Dear colleague,

In the model below, with equal carrier densities at both faces, your damaged layer acts as a recombination sheet whose velocity, in units of thickness over lifetime, depends only on the ratio of the layer thickness to the diffusion length inside it. Below are the two limits, their corrections and the crossover between them, with numbers for a model of your carbon-implanted, unannealed SiC layer.

## Premises and result

The layer fills $-d/2<x<d/2$. Inside it the excess carrier density $n$ has a uniform diffusivity $D$ and lifetime $t_d$. I take a steady state in one dimension, linear recombination at the rate $n/t_d$, no drift and no generation in the layer. Both faces have the same density $n_s$. Then

$$D\,n''=\frac{n}{t_d},\qquad n(x)=n_s\,\frac{\cosh(x/L_d)}{\cosh(d/2L_d)},\qquad L_d=\sqrt{D t_d}.$$

I define $S$ as the total recombination per unit area divided by $n_s$. Integrating $n/t_d$ over the layer gives

$$S=\frac{2D}{L_d}\tanh\frac{d}{2L_d}.$$

By symmetry each face takes half of this flux. The boundary condition for the material on one side therefore contains $S/2$, while the jump in flux across the whole sheet contains $S$.

If the face densities differ, split the profile into an even and an odd part. The odd part adds no net recombination, so the total loss is $S$ times the mean of the two face densities. The odd part does carry a flux in through one face and out through the other, which a sheet with a single density does not describe.

## Dimensional analysis

Linearity removes $n_s$ from $S$. Four quantities remain, $S$, $d$, $D$ and $t_d$, built from length and time, so there are two independent groups:

$$\frac{S\,t_d}{d}=f(u),\qquad u=\frac{d}{L_d}.$$

The limits follow from this form and one physical statement each:

- **Thin layer.** Diffusion keeps the density uniform, so $D$ must drop out. Then $f$ is constant, and $S\propto d/t_d$.
- **Thick layer.** Carriers recombine near the faces, so $d$ must drop out. Then $f\propto 1/u$, and $S\propto D/L_d=\sqrt{D/t_d}$.

The solution supplies the prefactors through $f(u)=(2/u)\tanh(u/2)$.

## Leading corrections

**Small $u$: small $d$, large $t_d$ or large $D$.** To first order in $u^2$ the density sags in the middle:

$$n\simeq n_s\left[1-\frac{d^2/4-x^2}{2L_d^2}\right].$$

The average of $d^2/4-x^2$ over the layer is $d^2/6$, so the mean density falls by the fraction $u^2/12$. With the next term of the series for $\tanh$,

$$S=\frac{d}{t_d}\left[1-\frac{u^2}{12}+\frac{u^4}{120}-\dots\right].$$

The diffusivity first enters through the correction $-d^3/(12Dt_d^2)$.

**Large $u$: large $d$, small $t_d$ or small $D$.** From $\tanh(u/2)=1-2/(e^u+1)$,

$$S=2\sqrt{\frac{D}{t_d}}\left[1-2e^{-u}+2e^{-2u}-\dots\right].$$

The thin limit is thus approached as a power of $u$, the thick limit exponentially.

## Scaling with each parameter

Define $p=u/\sinh u$, which falls from 1 to 0 as $u$ grows. Differentiating $\ln S$ with the other two parameters fixed gives the local exponents:

| Parameter | Local exponent of $S$ | Thin | Thick |
|---|---|---|---|
| $d$ | $p$ | 1 | 0 |
| $t_d$ | $-(1+p)/2$ | $-1$ | $-1/2$ |
| $D$ | $(1-p)/2$ | 0 | $1/2$ |

If damage of density $N$ sets $1/t_d=kN$, with $k$ and $D$ fixed, then $S$ rises first as $N$ and later as $\sqrt N$. The asymptotes cross at $N=4D/(kd^2)$.

## Where the crossovers lie

Equating $d/t_d$ and $2D/L_d$ gives $u=2$, which can be read in three ways:

$$d^*=2L_d,\qquad t_d^*=\frac{d^2}{4D},\qquad D^*=\frac{d^2}{4t_d}.$$

With $z=u/2$, both $\tanh z<z$ and $\tanh z<1$ hold for $z>0$, so $S$ lies below both asymptotes. Its ratio to the lower one is $\tanh z/z$ for $z\le1$, which falls with $z$, and $\tanh z$ for $z\ge1$, which rises. The largest shortfall is therefore at the crossover: $1-\tanh 1$, or 23.8 %.

For a tolerated relative shortfall $\varepsilon$, the inequality $\tanh z>z-z^3/3$ shows that $u\le\sqrt{12\varepsilon}$ suffices for the thin form. The thick form requires $u\ge\ln(2/\varepsilon-1)$. For $\varepsilon=$ 0.05 these bounds are $u=$ 0.775 and $u=$ 3.66.

## Numbers for the model layer

The thickness is $d=$ 1000 nm. I assume $D=$ 2 cm²/s and three lifetimes, 0.1, 1 and 10 ns. These are model parameters, so the velocities below belong to the model and are not measured properties of SiC.

| $t_d$ (ns) | $L_d$ (nm) | $u$ | $d/t_d$ (cm/s) | $2D/L_d$ (cm/s) | $S$ (cm/s) |
|---|---|---|---|---|---|
| 0.1 | 141 | 7.07 | 1.00 × 10⁶ | 2.83 × 10⁵ | 2.82 × 10⁵ |
| 1 | 447 | 2.24 | 1.00 × 10⁵ | 8.94 × 10⁴ | 7.22 × 10⁴ |
| 10 | 1410 | 0.707 | 10000 | 2.83 × 10⁴ | 9600 |

The asymptotes cross at $t_d^*=$ 1.25 ns. With the tolerance above, the thick form serves below 0.373 ns and the thin form above 8.33 ns. The first row is thick, the last is thin, and the middle row needs the full expression. There $S$ varies locally as $t_d$ to the power −0.742 and as $D$ to the power 0.258.

Equating $d/t_d$ and $2D/L_d$ gives the crossing at $t_d^*$ in the plot of velocity against lifetime, where $d=$ 1000 nm and $D=$ 2 cm²/s are held fixed. The full $S$ stays below both asymptotes, with the largest relative gap at the crossing, and joins the thick form at short lifetimes and the thin form at long ones.

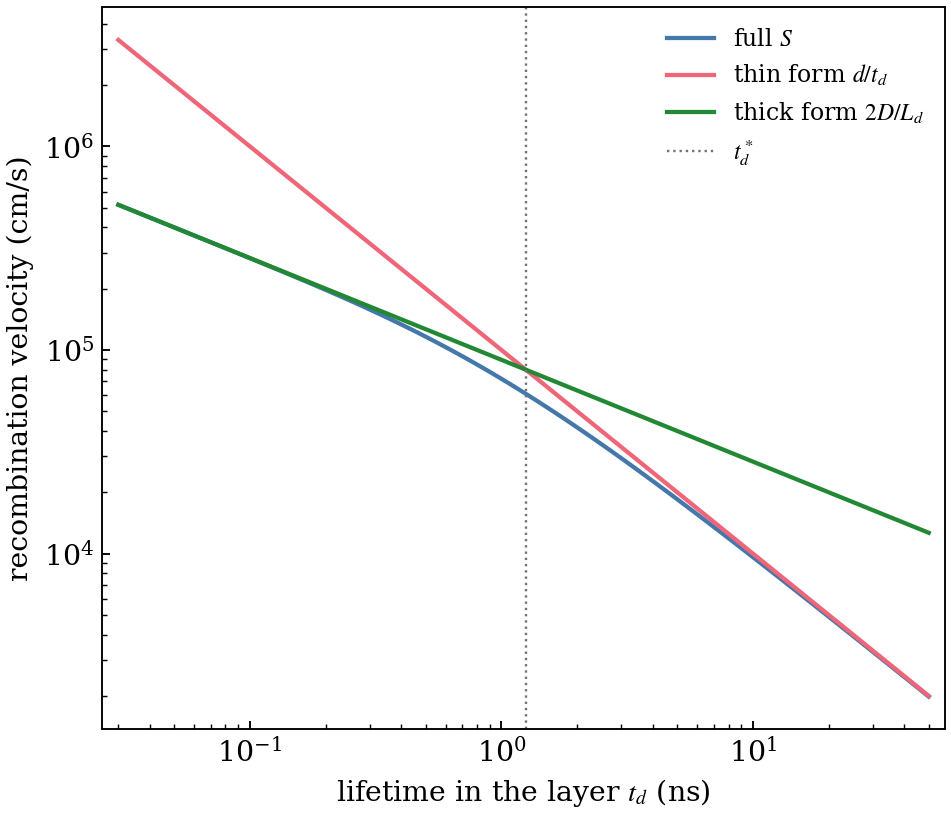

## What you can extract from a measurement

Because $S$ lies below both asymptotes, one measured $S$ gives two upper bounds on the lifetime:

$$t_d<\frac{d}{S},\qquad t_d<\frac{4D}{S^2}.$$

For the middle row they are 1.39 ns and 1.54 ns, against the true 1 ns. Using either limiting formula there would overestimate the lifetime.

One value of $S$ at known $d$ does not fix both $D$ and $t_d$. Two layers with the same $D$ and $t_d$, of thickness $d$ and $2d$, do. The double-angle formula gives

$$r=\frac{S(2d)}{S(d)}=\frac{2}{1+\tanh^2(u/2)},\qquad u=2\,\mathrm{artanh}\sqrt{\frac2r-1}.$$

Then

$$t_d=\frac{d}{S(d)}\,\frac{\tanh(u/2)}{u/2},\qquad D=\frac{d^2}{u^2t_d}.$$

The ratio $r$ lies between 1 (thick) and 2 (thin). For the middle row it is 1.21, so doubling the layer thickness raises the recombination velocity by 21.1 %.